## Utilisation of a magnetron target with a stationary Gaussian racetrack

### Problem

A flat circular Cu target of diameter 75 mm (radius $R$ = 37.5 mm) and thickness $H$ = 6 mm is sputtered in a magnetron whose magnets do not move. The ions strike it along a ring, the racetrack, centred at the radius $R_0$ = 22 mm. At a distance $r$ from the axis the ion current density is

$$
j(r)=j_0\exp\!\left[-\frac{(r-R_0)^2}{2s^2}\right],\qquad 0\le r\le R, \tag{1}
$$

with standard deviation $s$ = 4 mm. The ions are singly charged, and the current they carry to the target, not counting emitted electrons, is $I$ = 0.5 A. For the erosion rate, treat the target as a model solid with an assumed atomic density $n$ = 8 × 10²⁸ m⁻³ and an assumed sputter yield of $Y$ = 2 atoms per ion.

Adopt the following premises.

1. The current density $j$ refers to unit area of the original flat face and does not change as the groove deepens.
2. The yield is the same at every point and time, whatever the local slope of the surface, and sputtered atoms do not return to the target.
3. The density is uniform, and sputtering stops at breakthrough, when the deepest point of the groove reaches the back face.

The utilisation $U$ is the volume removed at breakthrough divided by the initial volume. By premise 3 it is also the fraction of the mass used.

**(a)** Derive $U$ for a narrow groove and evaluate it.

**(b)** Find the error of the narrow-groove formula on the finite disc, and bound it for any groove centred at least $3s$ from both the axis and the rim.

**(c)** Find the peak current density, the peak erosion rate and the time to breakthrough.

**(d)** Keeping the margins of $3s$, find the largest narrow-groove utilisation obtainable by changing $R_0$ at fixed $s$, and then by changing both.

### Solution

**(a) Groove profile and utilisation.** With $e$ the elementary charge, the ion flux is $j/e$, so $Yj/e$ atoms leave unit area in unit time. Each atom occupies a volume $1/n$. The depth $d$, measured from the original face along the target normal, therefore grows at the rate $Yj/(en)$. This rate is constant in time by premises 1 and 2, and

$$
d(r,t)=v_0t\,\exp\!\left[-\frac{(r-R_0)^2}{2s^2}\right],\qquad v_0=\frac{Yj_0}{en}. \tag{2}
$$

The groove is a Gaussian with the same centre and standard deviation as the current density. Its deepest point lies at $r=R_0$ and reaches the back face at the time $t_b=H/v_0$.

At that moment the prefactor $v_0t$ equals $H$. Summing over rings of area $2\pi r\,dr$ gives the removed volume

$$
V=HA,\qquad A=2\pi\int_0^R r\exp\!\left[-\frac{(r-R_0)^2}{2s^2}\right]dr, \tag{3}
$$

where $A$ is the effective area of the racetrack. The initial volume is $\pi R^2H$, so

$$
U=\frac{A}{\pi R^2}. \tag{4}
$$

The thickness, current, yield and density have all dropped out: under the stated premises the utilisation is fixed by $R$, $R_0$ and $s$.

Put $x=(r-R_0)/s$, and let $a=R_0/s$ and $b=(R-R_0)/s$ be the distances from the groove centre to the axis and to the rim in units of $s$. Then

$$
A=2\pi s\int_{-a}^{b}(R_0+sx)\,e^{-x^2/2}\,dx. \tag{5}
$$

A groove is called narrow when $a\gg1$ and $b\gg1$, and the narrow-groove value $A_0$ is defined by moving the limits to $\pm\infty$. The term in $sx$ is odd and then integrates to zero: the longer rings on the outer flank make up for the shorter rings on the inner flank. The remaining Gaussian integral equals $\sqrt{2\pi}$, so

$$
A_0=2\pi R_0\,\sqrt{2\pi}\,s,\qquad
\boxed{U_0=\frac{A_0}{\pi R^2}=\frac{2\sqrt{2\pi}\,sR_0}{R^2}}. \tag{6}
$$

The groove thus removes as much material as a rectangular trench of depth $H$, mean radius $R_0$ and width $\sqrt{2\pi}\,s$ = 10.0 mm. With the data,

$$
U_0=\frac{2\sqrt{2\pi}\,(4\ \mathrm{mm})(22\ \mathrm{mm})}{(37.5\ \mathrm{mm})^2}=0.314.
$$

At breakthrough 31.4 % of the target has been sputtered and 68.6 % remains.

**(b) The finite disc.** Define the relative error $\delta$ by $U=U_0(1-\delta)$. The difference $A_0-A$ consists of the two tails $x>b$ and $x<-a$ that were added to the integral (5). Divide them by $A_0$ and replace $x$ by $-x$ in the second. This gives $\delta=\delta_{\rm out}-\delta_{\rm in}$, with

$$
\delta_{\rm out}=\frac{1}{\sqrt{2\pi}}\int_b^\infty\left(1+\frac{x}{a}\right)e^{-x^2/2}\,dx
=\frac12\operatorname{erfc}\frac{b}{\sqrt2}+\frac{e^{-b^2/2}}{a\sqrt{2\pi}}, \tag{7}
$$

$$
\delta_{\rm in}=\frac{1}{\sqrt{2\pi}}\int_a^\infty\left(\frac{x}{a}-1\right)e^{-x^2/2}\,dx
=\frac{e^{-a^2/2}}{a\sqrt{2\pi}}-\frac12\operatorname{erfc}\frac{a}{\sqrt2}, \tag{8}
$$

where $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-u^2}du$. Both quantities are positive. The first represents material beyond the rim, which Eq. (6) counts although it does not exist. The second enters with the opposite sign because the inner tail lies at negative $r$, where the weight $2\pi r$ is negative.

For this target $a$ = 5.50 and $b$ = 3.875, so $\delta_{\rm out}$ = 9.31 × 10⁻⁵ and $\delta_{\rm in}$ = 5.92 × 10⁻¹⁰. The rim term is the larger, and it lowers the utilisation from $U_0$ = 0.31372 to $U$ = 0.31369.

To obtain a general bound, note that increasing $a$ or $b$ can neither enlarge the positive integrands in Eqs. (7) and (8) nor extend their ranges. For $a\ge3$ and $b\ge3$ both terms are therefore greatest at $a=b=3$, where $\delta_{\rm out}$ = 0.00283 and $\delta_{\rm in}$ = 1.27 × 10⁻⁴. The difference of two positive numbers is smaller in magnitude than the larger of them. Hence $|\delta|$ is below 0.283 % whenever

$$
3s\le R_0\le R-3s. \tag{9}
$$

**(c) Current density, erosion rate and lifetime.** Integrating Eq. (1) over the face produces the same integral as Eq. (3), so $I=j_0A$. By Eq. (4),

$$
A=U\pi R^2=0.314\times 44.2\ \mathrm{cm^2}=13.9\ \mathrm{cm^2},
$$

and the peak current density is

$$
j_0=\frac{I}{A}=\frac{0.5\ \mathrm{A}}{13.9\ \mathrm{cm^2}}=36.1\ \mathrm{mA/cm^2}.
$$

In SI units $j_0$ = 361 A/m², and $en$ = (1.60 × 10⁻¹⁹ C)(8 × 10²⁸ m⁻³) = 1.28 × 10¹⁰ C/m³. Equation (2) then gives

$v_0$ = 2 × (361 A/m²)/(1.28 × 10¹⁰ C/m³) = 56.3 nm/s,

since (A/m²)/(C/m³) = m/s. Breakthrough occurs after

$t_b$ = (6 mm)/(56.3 nm/s) = 1.07 × 10⁵ s, or 29.6 h.

The rate and the time rest on the assumed $Y$ and $n$ and are results for the model solid. The removed volume does not depend on them: it is $V=HA$ = 8.32 cm³ out of an initial 26.5 cm³.

Eliminating $v_0$ and $j_0$ from $t_b=H/v_0$ yields

$$
t_b=\frac{enV}{YI}=\frac{en\,\pi R^2H}{YI}\,U. \tag{10}
$$

This is the balance of atoms: $nV$ atoms are removed at the rate $YI/e$. For a given target, yield and ion current, the lifetime is proportional to the utilisation.

**(d) Moving and widening the racetrack.** At fixed $s$, Eq. (6) increases linearly with $R_0$. The best position allowed by condition (9) is therefore $R_0=R-3s$ = 25.5 mm, which gives $U_0$ = 0.364.

To vary $s$ as well, consider the band $|r-R_0|\le3s$. Its area is $2\pi R_0\cdot6s$, so it covers the fraction

$$
f=\frac{12\,sR_0}{R^2}
$$

of the face, and Eq. (6) can be written

$$
U_0=\frac{\sqrt{2\pi}}{6}\,f. \tag{11}
$$

Condition (9) states that the band lies within the disc, so $f\le1$. Equality holds when the band reaches both the axis and the rim, that is, for $R_0=R/2$ and $s=R/6$. The largest narrow-groove utilisation is then $\sqrt{2\pi}/6$ = 0.418.

The table compares the three racetracks. The finite-disc value $U$ includes the corrections (7) and (8), and the model lifetime follows from Eq. (10) at the same ion current.

| Racetrack | $s$ (mm) | $R_0$ (mm) | $f$ | $U_0$ | $U$ | $t_b$ (h) |
|---|---|---|---|---|---|---|
| As given | 4.00 | 22.00 | 0.751 | 0.3137 | 0.3137 | 29.6 |
| Moved outward | 4.00 | 25.50 | 0.870 | 0.3636 | 0.3629 | 34.2 |
| Best width and position | 6.25 | 18.75 | 1.000 | 0.4178 | 0.4166 | 39.3 |

Under premises 1–3, a single stationary Gaussian racetrack that satisfies condition (9) therefore leaves more than half of the target unused at breakthrough, whatever the radius and thickness of the disc.

The finite-disc utilisation $U$, plotted against $R_0$ for $R$ = 37.5 mm, follows the straight line $U_0$ of Eq. (6) at intermediate radii, then passes through a maximum and falls as the groove runs over the rim. The vertical lines mark the largest $R_0$ that condition (9) allows: 25.5 mm for the given $s$ = 4 mm, and 18.75 mm for $s=R/6$ = 6.25 mm. Each maximum lies beyond the corresponding line, so the best values in the table are set by the margins of $3s$ and are not the largest that $U$ can reach without them.

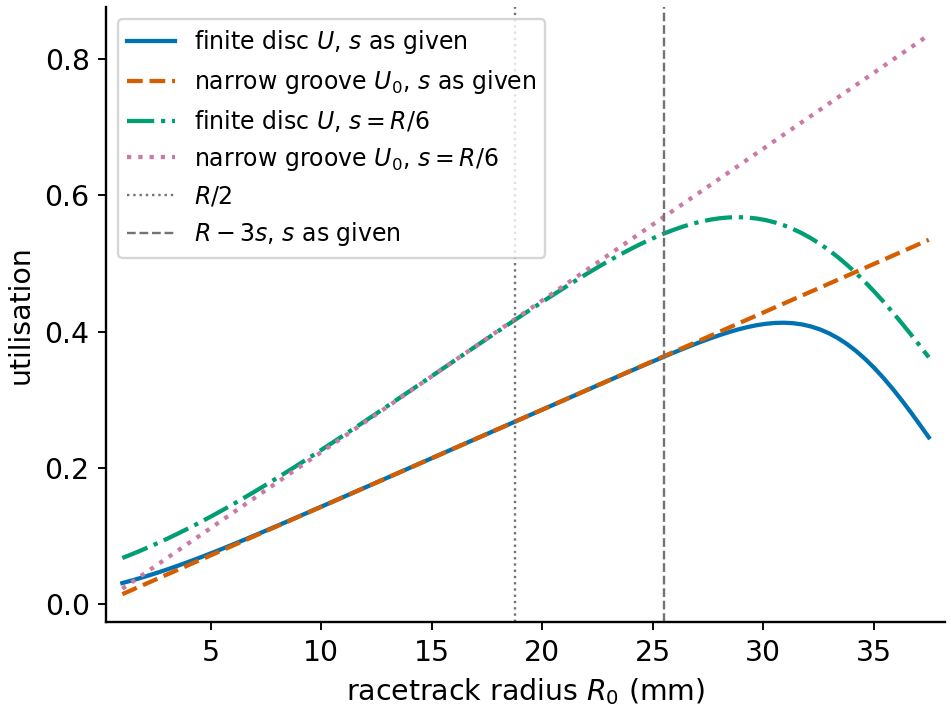

